Rejected Ge layer under an oxide on SiGe: limits and scaling

Premises and symbols
I oxidise a flat alloy layer of initial thickness T₀ and Ge atomic fraction x₀, at fixed area. Only Si oxidises. All the rejected Ge collects as a pure, dense layer between oxide and alloy, and Ge and Si do not interdiffuse. Si and Ge atoms occupy the same volume Ω in the alloy and in the pure solids. X is the oxide thickness, h the Ge thickness and d the thickness of alloy consumed. The ratio r is the oxide thickness grown per unit thickness of pure Si consumed.

Atom balance
The oxide holds X/(rΩ) Si atoms per area, and the consumed alloy supplied (1 − x₀)d/Ω. Equating them gives

d = X/[r(1 − x₀)].

The same alloy released x₀d/Ω Ge atoms per area, which fill a thickness h = x₀d:

h = x₀X/[r(1 − x₀)], for d ≤ T₀.

Dimensional analysis
Ω cancels from both balances, so while alloy remains the lengths are h and X, and h/X can depend on x₀ and r alone. The Si balance contains X and r only as s = X/r, the equivalent thickness of pure Si. Hence h = s g(x₀), and the balance fixes g = x₀/(1 − x₀), the Ge-to-Si atomic ratio. Doubling X doubles h; doubling r halves it.

As a check on volume, the top surface rises by X + h − d = X(1 − 1/r), in which x₀ has dropped out.

Regimes of x₀
I hold s fixed and first take the alloy thick enough that d ≤ T₀.

Small x₀: h = s(x₀ + x₀² + …). The leading term counts the Ge in a thickness s of alloy. The correction arises because dilution by Ge forces the oxidation to consume more than s.

Small y = 1 − x₀: h = s(1/y − 1). The leading term is d itself, and the correction −s removes the Si it contained.

The leading term s x₀ is low by the factor 1 − x₀, and the leading term s/y is high by the factor 1/x₀. These errors are equally large as ratios when x₀ = 1/2, where h = s. I take that as the crossover.

The slope is dh/dx₀ = s/(1 − x₀)², so the logarithmic slope d ln h/d ln x₀ = 1/(1 − x₀) grows from 1 without bound as x₀ → 1.

A finite layer cuts this growth off. The condition d = T₀ is reached at x₀ = 1 − s/T₀, where h = T₀ − s.

Regimes of r
To see a crossover in r, I compare h with the oxide. The Ge share of the combined thickness is

f = h/(h + X) = 1/(1 + r/g).

For r ≫ g, f = g/r − (g/r)² + …, and the oxide dominates. For r ≪ g, f = 1 − r/g + …, and the Ge dominates. The crossover h = X lies at r = g, or equivalently at x₀ = r/(1 + r). At fixed X, the small-r side also requires r ≥ X/[(1 − x₀)T₀], so that the alloy can supply the Si.

Regimes of X and T₀
The Si runs out at X_max = r(1 − x₀)T₀, where h = x₀T₀. Under the premises, growth stops there. With u = X/X_max, the remaining alloy is t = T₀(1 − u), and

h/t = x₀u/(1 − u).

Thin oxide or thick alloy, u ≪ 1: h/t = x₀(u + u² + …). The correction comes from the thinning of the alloy.

Near exhaustion, v = 1 − u ≪ 1: h/t = x₀(1/v − 1). The ratio diverges because t vanishes while h stays finite.

The two layers are equally thick at u = 1/(1 + x₀).

Numbers for the channel
I take X = 5 nm and x₀ = 0.5, with an assumed r = 2.2 and an assumed channel thickness T₀ = 8 nm. The results belong to this model layer.

Equivalent Si thickness s: 2.27 nm
Alloy consumed d: 4.55 nm
Ge layer h: 2.27 nm
Alloy remaining t: 3.45 nm
Ge share f: 0.312
Slope dh/dx₀: 9.09 nm per unit Ge fraction

This composition sits at the crossover in x₀, so h = s. The small-x₀ law gives 1.14 nm with one term and 1.70 nm with two; the leading term for small y gives 4.55 nm.

The oxide would equal the Ge layer in thickness at x₀ = 0.688, for the same r. With the same X and T₀, the alloy would be exhausted at x₀ = 0.716.

Which leading term describes the Ge layer at a given composition, and how far does a finite alloy let it grow? The plot shows h and the two leading terms against x₀ for X = 5 nm and r = 2.2, with the exhaustion limit marked for T₀ = 8 nm. On the logarithmic thickness axis, h lies midway between the two terms at x₀ = 1/2 and approaches one or the other on either side; beyond the exhaustion limit, the curves apply only to a thicker alloy.

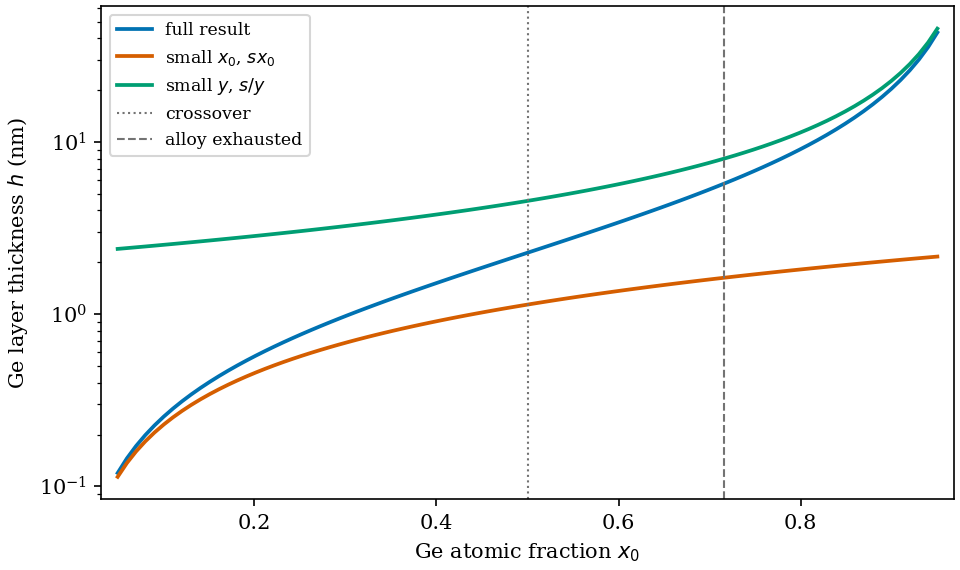

At the actual composition, the Ge layer matches the remaining alloy at X = 5.87 nm, and the Si runs out at X_max = 8.80 nm. The chosen oxide is below both, so the stack still has more alloy than pure Ge.